# Isospectral points and the coalescence formula

Two atoms of a conjugated skeleton can be unrelated by symmetry and still give the same Hückel orbital energies when a fragment is attached to the one or to the other. This page derives the condition for that, shows that it is equivalent to equal orbital densities at the two atoms, and applies it to 4-vinylpyridine and N-phenylmethanimine.

## 1. Premises and conventions

**Hückel model.** Each conjugated atom carries one π orbital, these orbitals are orthonormal, and the electrons move independently. The one-electron Hamiltonian is the matrix $\alpha\mathbf 1+\beta\mathbf A$, with $\beta<0$ and $\mathbf A$ real and symmetric. We read $\mathbf A$ as a weighted graph $G$ whose vertices are the atoms. The diagonal element $A_{uu}=h_u$ is the weight of vertex $u$, so that its Coulomb integral is $\alpha+h_u\beta$; a carbon atom has $h_u=0$. An off-diagonal element is the weight of the bond between two atoms and is zero if they are not bonded. Graphs are finite and need not be connected.

**Orbitals.** The eigenvectors $\mathbf c_j$ of $\mathbf A$ are chosen real and orthonormal, and $c_{ju}$ is the coefficient of orbital $j$ on atom $u$. The eigenvalue $x_j$ gives the orbital energy $E_j=\alpha+x_j\beta$. We number the orbitals so that $x_1\ge x_2\ge\dots$, which is the order of increasing energy.

**Densities and populations.** For each distinct eigenvalue $\lambda$, the density of that level on atom $u$ is

$$\rho_u(\lambda)=\sum_{j:\;x_j=\lambda}c_{ju}^2 .$$

It is a diagonal element of the projector on the eigenspace, so it does not depend on the basis chosen within a degenerate level. All orbitals of one level are given the same occupation $\nu(\lambda)$. The π population of atom $u$ is $q_u=\sum_\lambda\nu(\lambda)\rho_u(\lambda)$, and the π energy $E_\pi$ is the sum of the orbital energies weighted by their occupations.

**Characteristic polynomial.** We define

$$P(G)\equiv P(G,x)=\det(x\mathbf 1-\mathbf A)=\prod_j(x-x_j), \tag{1}$$

with $P=1$ for the graph without vertices. A prime denotes the derivative with respect to $x$. Two graphs are *cospectral* if they have the same polynomial, that is, the same eigenvalues with the same multiplicities. A graph made of disconnected parts has a block-diagonal matrix, so its polynomial is the product of those of the parts. The graph $G-r$ is obtained by deleting vertex $r$ with its bonds, which removes row and column $r$ from $\mathbf A$.

**Coalescence.** Take two graphs $G$ and $H$ with no common vertex, a vertex $r$ of $G$ and a vertex $v$ of $H$. The coalescence $G_r\cdot H$ is formed by identifying $r$ with $v$. The merged vertex keeps the bonds of both and has the weight $h_r+h_v$. Every other weight is unchanged, and no other bond joins the two parts. When $H$ stands for a substituent, $v$ is therefore the skeleton atom that carries it.

## 2. Separating one vertex

Order the vertices of $G$ so that $r$ comes last. Let $\mathbf B_G$ be the matrix of $G-r$, and let the column $\mathbf b_G$ hold the weights of the bonds from $r$ to the other vertices. Then

$$x\mathbf 1-\mathbf A=\begin{pmatrix}x\mathbf 1-\mathbf B_G&-\mathbf b_G\\ -\mathbf b_G^{\mathsf T}&x-h_r\end{pmatrix}.$$

Suppose that $x$ is not an eigenvalue of $\mathbf B_G$. Multiply the upper block row from the left by $\mathbf b_G^{\mathsf T}(x\mathbf 1-\mathbf B_G)^{-1}$ and add the result to the last row. This adds a combination of other rows to that row, so the determinant is unchanged. The lower left block becomes zero, and the corner element becomes $x-h_r-\sigma_G$, where

$$\sigma_G(x)=\mathbf b_G^{\mathsf T}(x\mathbf 1-\mathbf B_G)^{-1}\mathbf b_G .$$

The determinant of a block-triangular matrix is the product of the determinants of its diagonal blocks. Hence

$$P(G)=P(G-r)\,[x-h_r-\sigma_G]. \tag{2}$$

The same steps for vertex $v$ of $H$, with $\mathbf B_H$, $\mathbf b_H$ and $\sigma_H$ defined in the same way, give

$$P(H)=P(H-v)\,[x-h_v-\sigma_H]. \tag{3}$$

## 3. The coalescence formula

Apply (2) to the merged vertex of $G_r\cdot H$. Deleting it leaves $G-r$ and $H-v$ with no bond between them. The remaining matrix is block diagonal, with blocks $\mathbf B_G$ and $\mathbf B_H$, and its polynomial is $P(G-r)P(H-v)$. The bond column of the merged vertex consists of $\mathbf b_G$ stacked on $\mathbf b_H$. The inverse of a block-diagonal matrix is block diagonal, so the quadratic form has no cross term and equals $\sigma_G+\sigma_H$. Thus

$$P(G_r\cdot H)=P(G-r)P(H-v)\,[x-h_r-h_v-\sigma_G-\sigma_H]. \tag{4}$$

The bracket can be written as

$$[x-h_r-\sigma_G]+[x-h_v-\sigma_H]-x ,$$

where the last term removes the $x$ that the first two count twice. Insert this in (4), and use (2) on the first term and (3) on the second. The result is the **coalescence formula**

$$\boxed{P(G_r\cdot H)=P(G)P(H-v)+P(G-r)P(H)-x\,P(G-r)P(H-v).} \tag{5}$$

The derivation excluded the finitely many eigenvalues of $\mathbf B_G$ and $\mathbf B_H$. Both sides of (5) are polynomials, and polynomials that agree at infinitely many points are identical, so (5) holds for every $x$.

Collecting the terms that contain $P(G-r)$ gives the working form

$$P(G_r\cdot H)=P(G)P(H-v)+P(G-r)\,D,\qquad D=P(H)-xP(H-v). \tag{6}$$

The polynomial $D$ belongs to the fragment and its vertex $v$. The place of attachment in $G$ enters (6) through the single factor $P(G-r)$.

Three fragments are needed below.

**A change of Coulomb integral.** Let $H$ be one vertex of weight $h$. Coalescence raises the weight of $r$ by $h$, which is how the model turns a carbon atom into a heteroatom with unchanged bond weights. Here $P(H)=x-h$ and $P(H-v)=1$, so $D=-h$ and

$$P(G_r\cdot H)=P(G)-h\,P(G-r). \tag{7}$$

**One pendant carbon.** Let $H$ be two vertices of zero weight joined by a unit bond. Then $P(H)=x^2-1$ and $P(H-v)=x$, so $D=-1$ and

$$P(G_r\cdot H)=x\,P(G)-P(G-r). \tag{8}$$

**A pendant chain of two carbons.** Let $H$ be a path of three such vertices with $v$ at one end. Equation (8) gives $P(H)=x(x^2-1)-x$, while $P(H-v)=x^2-1$. Therefore $D=-x$ and

$$P(G_r\cdot H)=(x^2-1)P(G)-x\,P(G-r). \tag{9}$$

## 4. Isospectral points

Two vertices $r$ and $s$ of $G$ are called **isospectral points** if

$$P(G-r)=P(G-s) \tag{10}$$

as polynomials. If a permutation of the vertices preserves all weights and takes $r$ to $s$, then $G-r$ and $G-s$ differ by a relabelling and (10) follows. Section 7 shows that (10) can also hold without such a symmetry.

Write (6) once for attachment at $r$ and once for attachment at $s$, with the same $H$ and the same $v$. The term $P(G)P(H-v)$ cancels in the difference:

$$P(G_r\cdot H)-P(G_s\cdot H)=[P(G-r)-P(G-s)]\,D. \tag{11}$$

If $r$ and $s$ are isospectral, the right side vanishes. **The two substituted graphs are then cospectral for any fragment $H$**, whatever its size and weights. With the same occupations they also have the same π energy and the same gap between occupied and empty levels.

For the converse we need to know when $D$ is the zero polynomial. By (3),

$$D=-P(H-v)\,[h_v+\sigma_H].$$

For large $x$ the inverse $(x\mathbf 1-\mathbf B_H)^{-1}$ equals $\mathbf 1/x+O(x^{-2})$, so

$$h_v+\sigma_H=h_v+\frac{\mathbf b_H^{\mathsf T}\mathbf b_H}{x}+O(x^{-2}).$$

If $D$ vanishes identically, both $h_v$ and $\mathbf b_H^{\mathsf T}\mathbf b_H$ must be zero, which means that $v$ has no weight and no bonds. Call a fragment *nontrivial* if $v$ has a nonzero weight or at least one bond. For such a fragment $D$ is not the zero polynomial. A product of two nonzero polynomials is nonzero, so (11) shows that cospectrality for a single nontrivial fragment implies (10).

## 5. Orbital densities from polynomials

We evaluate the diagonal element $rr$ of $(x\mathbf 1-\mathbf A)^{-1}$ in two ways. By Cramer's rule it is the cofactor of that element divided by the determinant, and the cofactor is $P(G-r)$. By the spectral theorem for real symmetric matrices, the inverse is $\sum_j\mathbf c_j\mathbf c_j^{\mathsf T}/(x-x_j)$. Equating the two gives

$$\frac{P(G-r,x)}{P(G,x)}=\sum_j\frac{c_{jr}^2}{x-x_j}=\sum_\lambda\frac{\rho_r(\lambda)}{x-\lambda}. \tag{12}$$

Multiply by $x-\lambda$ and let $x\to\lambda$. The terms of all other levels go to zero, leaving

$$\rho_r(\lambda)=\lim_{x\to\lambda}\frac{(x-\lambda)\,P(G-r,x)}{P(G,x)}. \tag{13}$$

For a **nondegenerate** eigenvalue $x_j$, the quotient $P(G,x)/(x-x_j)$ tends to $P'(G,x_j)$, which is not zero. Hence

$$\boxed{c_{jr}^2=\frac{P(G-r,x_j)}{P'(G,x_j)}.} \tag{14}$$

For a level of multiplicity $m>1$ the denominator of (14) vanishes, and we return to (12). Write $P(G,x)=(x-\lambda)^mU(x)$ with $U(\lambda)\ne0$. Then (12) gives

$$P(G-r,x)=(x-\lambda)^{m-1}U(x)\,[\rho_r(\lambda)+O(x-\lambda)].$$

At $x=\lambda$, the $m$-th derivative of $P(G)$ is $m!\,U(\lambda)$, and the $(m-1)$-th derivative of $P(G-r)$ is $(m-1)!\,U(\lambda)\rho_r(\lambda)$. Their ratio yields

$$\rho_r(\lambda)=m\,\frac{P^{(m-1)}(G-r,\lambda)}{P^{(m)}(G,\lambda)}, \tag{15}$$

which reduces to (14) for $m=1$.

If $r$ and $s$ are isospectral, (13) gives $\rho_r(\lambda)=\rho_s(\lambda)$ for every level. For a nondegenerate orbital this says $c_{jr}^2=c_{js}^2$; for a degenerate level it is a statement about the sum over the level. The populations $q_r$ and $q_s$ are then equal too. Conversely, if the densities agree in every level, the right sides of (12) for $r$ and for $s$ are the same function, and multiplication by $P(G)$ gives (10).

Under the premises of Section 1, **the following four statements are therefore equivalent**:

1. $P(G-r)=P(G-s)$.
2. $G_r\cdot H$ and $G_s\cdot H$ are cospectral for every fragment $H$.
3. They are cospectral for one nontrivial fragment.
4. $\rho_r(\lambda)=\rho_s(\lambda)$ for every level of $G$.

## 6. Densities after substitution

Let $r$ and $s$ be distinct isospectral points, and abbreviate $M_r=G_r\cdot H$ and $M_s=G_s\cdot H$. These two graphs have the same denominator in (12). An atom of $M_r$ and an atom of $M_s$ thus have equal densities in all levels if and only if deleting them leaves equal polynomials. There are four cases.

**The merged vertex.** Deleting it leaves the polynomial $P(G-r)P(H-v)$ in one case and $P(G-s)P(H-v)$ in the other. These are equal by (10), so the substituted atom has the same densities in both molecules.

**Another vertex $u$ of the fragment.** Deleting it leaves $G_r\cdot(H-u)$ and $G_s\cdot(H-u)$. These are cospectral by (11), applied to the fragment $H-u$, so the densities agree again.

**The partner point.** By this we mean the isospectral point left unsubstituted: $s$ in $M_r$, and $r$ in $M_s$. Equation (6), applied to the skeleton $G-s$, gives

$$P(M_r-s)=P(G-s)P(H-v)+P(G-r-s)\,D. \tag{16}$$

By (10), the right side is unchanged when $r$ and $s$ are exchanged. The two partner points therefore have equal densities.

**Any other vertex $u$ of the skeleton.** Equation (11), applied to $G-u$, gives

$$P(M_r-u)-P(M_s-u)=[P(G-u-r)-P(G-u-s)]\,D. \tag{17}$$

For a nontrivial fragment, the densities on $u$ agree in all levels if and only if $r$ and $s$ remain isospectral in $G-u$. Cospectral molecules can thus have different populations on such an atom.

## 7. Illustration: 4-vinylpyridine and N-phenylmethanimine

### The model

Let $G$ be the styrene graph, with all vertex weights zero and all bond weights one. Label the terminal vinyl atom 1 and the inner vinyl atom 2. Atom 2 is bonded to ring atom 3, and the ring runs 3–4–5–6–7–8–3, so that atom 6 is para to the side chain.

Nitrogen at position 6 gives 4-vinylpyridine, $M_6$. Nitrogen at position 2 gives N-phenylmethanimine, $\mathrm{C_6H_5{-}N{=}CH_2}$, which is $M_2$. We keep unit bond weights and zero carbon weights, and give the nitrogen the same assumed weight $h$ = 0.5 in both molecules. Each atom contributes one π electron, eight in all. The numbers below are those of this model.

### The skeleton and its isospectral points

Let $L_n$ be the polynomial of a path of $n$ carbons. Equation (8) gives $L_{n+1}=xL_n-L_{n-1}$ with $L_0=1$ and $L_1=x$, so

$$L_2=x^2-1,\quad L_3=x^3-2x,\quad L_4=x^4-3x^2+1,\quad L_5=x(x^2-1)(x^2-3).$$

For the six-membered ring $C_6$, the vectors with components $e^{i\pi kn/3}$ on successive atoms $n$ have the eigenvalues $2\cos(\pi k/3)$, with $k=0,\dots,5$. These are $\pm2$ once each and $\pm1$ twice each, so $P(C_6)=(x^2-1)^2(x^2-4)$.

The graph $G$ is this ring with a pendant chain of two carbons, and deleting one ring atom from $C_6$ leaves a path of five. By (9),

$$P(G)=(x^2-1)P(C_6)-xL_5=(x^2-1)\,R(x),\qquad R=(x^2-2)(x^4-5x^2+2).$$

Deleting atom 2 leaves the ring and the isolated atom 1, so $P(G-2)=xP(C_6)$. Deleting atom 6 leaves the path 5–4–3–8–7 with the two-carbon chain attached at its centre. Removing that centre from the path leaves two paths of two atoms, so (9) gives

$$P(G-6)=(x^2-1)L_5-xL_2^2=x(x^2-1)^2\,[(x^2-3)-1].$$

The two results coincide:

$$P(G-2)=P(G-6)=(x^2-1)\,T(x),\qquad T=x(x^2-1)(x^2-4). \tag{18}$$

Atoms 2 and 6 are isospectral points. No symmetry of the graph relates them, because atom 6 lies on a ring and atom 2 does not.

The eight eigenvalues of $G$ are distinct, so (14) applies. On either atom it gives the density zero at $x=\pm1$ and $T/R'$ at the roots of $R$. The latter equals $1/4$ for $x^2=2$ and $2/(17\pm\sqrt{17})$ for $x^2=(5\pm\sqrt{17})/2$. The densities of the four positive levels add up to $1/2$, so double occupation of these levels gives $q_2=q_6=1$ before substitution.

### The common spectrum

Equations (7) and (18) give one polynomial for both nitrogen compounds:

$$P(M_6)=P(M_2)=(x^2-1)\,S(x),$$

$$S=R-hT=x^6-hx^5-7x^4+5hx^3+12x^2-4hx-4. \tag{19}$$

At $x=-2,-1,0,1,2$ the polynomial $T$ vanishes, and $S$ takes the values $-4,2,-4,2,-4$ whatever $h$ is. Since $S$ is positive for large $|x|$, it has one root below $-2$, one in each of the four intervals between these points, and one above $2$. Together with $x=\pm1$ this makes eight nondegenerate levels, four of them positive. In the ground state these four are doubly occupied.

### The densities

The numerators of (14) are the polynomials left after deleting the atom in question. For the nitrogen this is (18). For the partner carbon, $G-2-6$ consists of the isolated atom 1 and a path of five, so (16) gives $(x^2-1)T-hxL_5$.

For the terminal atom 1, note that $G-1$ is the ring with one pendant carbon, that $G-1-6$ is a path of five with one pendant carbon at its centre, and that $G-1-2$ is the ring. With (8),

$$P(G-1)=xP(C_6)-L_5=x(x^2-1)(x^4-6x^2+7),$$

$$P(G-1-6)=xL_5-L_2^2=(x^2-1)(x^4-4x^2+1),$$

$$P(G-1-2)=(x^2-1)(x^4-5x^2+4).$$

By (7), the numerator for atom 1 is the first of these minus $h$ times the second in $M_6$, or minus $h$ times the third in $M_2$.

All four numerators contain the factor $x^2-1$, so the four densities vanish in the levels $x=\pm1$. At a root of $S$ the denominator of (14) is $(x^2-1)S'$, and the common factor cancels:

$$\rho_{\mathrm N}=\frac{T}{S'},\qquad \rho_{\mathrm{partner}}=\frac{T-hx^2(x^2-3)}{S'},$$

$$\rho_1(M_6)=\frac{x(x^4-6x^2+7)-h(x^4-4x^2+1)}{S'},$$

$$\rho_1(M_2)=\frac{x(x^4-6x^2+7)-h(x^4-5x^2+4)}{S'}.$$

Solving (19) for $h$ = 0.5 and inserting the roots gives the following values.

| $j$ | $x_j$, both | $\rho_{\mathrm N}$, both | $\rho_{\mathrm{partner}}$, both | $\rho_1(M_6)$ | $\rho_1(M_2)$ |
|---|---|---|---|---|---|
| 1 | 2.2017 | 0.1793 | 0.0675 | 0.0139 | 0.0370 |
| 2 | 1.5525 | 0.2938 | 0.2338 | 0.0970 | 0.1219 |
| 3 | 1 | 0 | 0 | 0 | 0 |
| 4 | 0.7336 | 0.1283 | 0.2008 | 0.3732 | 0.2385 |
| 5 | -0.5814 | 0.1639 | 0.1116 | 0.3300 | 0.4848 |
| 6 | −1 | 0 | 0 | 0 | 0 |
| 7 | -1.3067 | 0.1800 | 0.2738 | 0.1604 | 0.1054 |
| 8 | -2.0997 | 0.0546 | 0.1125 | 0.0255 | 0.0124 |

Both molecules have the π energy $E_\pi=8\alpha+10.976\,\beta$ and the gap $E_5-E_4=1.315\,|\beta|$. Doubling the sum of the first four rows gives the populations. In both molecules the nitrogen holds 1.203 π electrons and the partner carbon 1.004.

The terminal carbon distinguishes them. For this atom the right side of (17) is $-h(x^2-1)(x^2-3)$, which is not the zero polynomial. Its population is 0.968 in 4-vinylpyridine and has the smaller value 0.795 in N-phenylmethanimine, although all eight orbital energies of the two models coincide.

The two curves for the terminal carbon start together at $q=1$ in styrene, $h=0$, and move apart as the nitrogen weight grows, the one for $M_2$ falling faster. The plot shows the ground-state π populations against $h$, with unit bond weights and zero carbon weights, and marks the value $h$ = 0.5 used in the table. The nitrogen and the partner carbon need only one curve each, because their populations are the same in both molecules for every $h$.

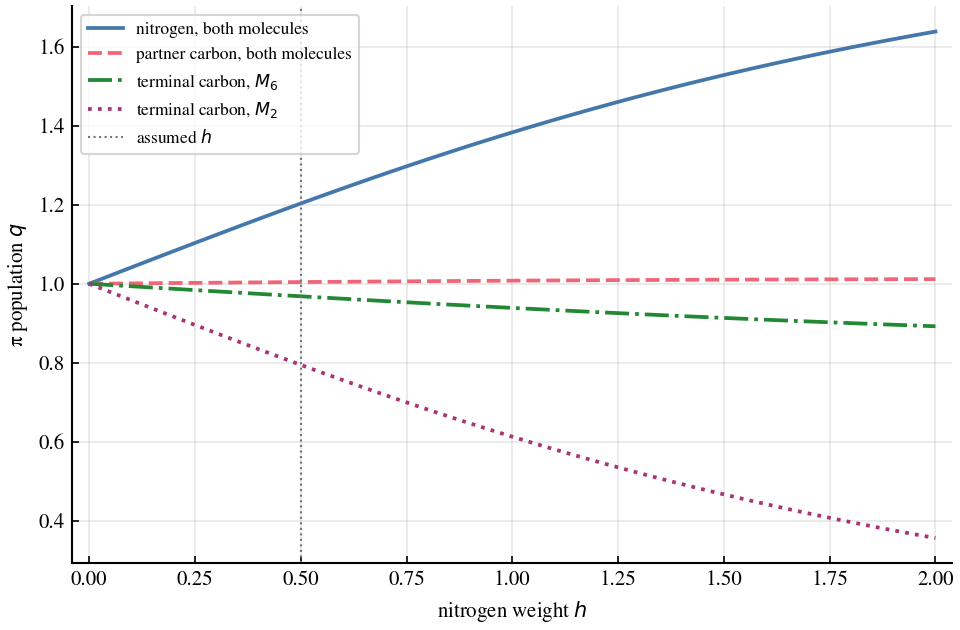

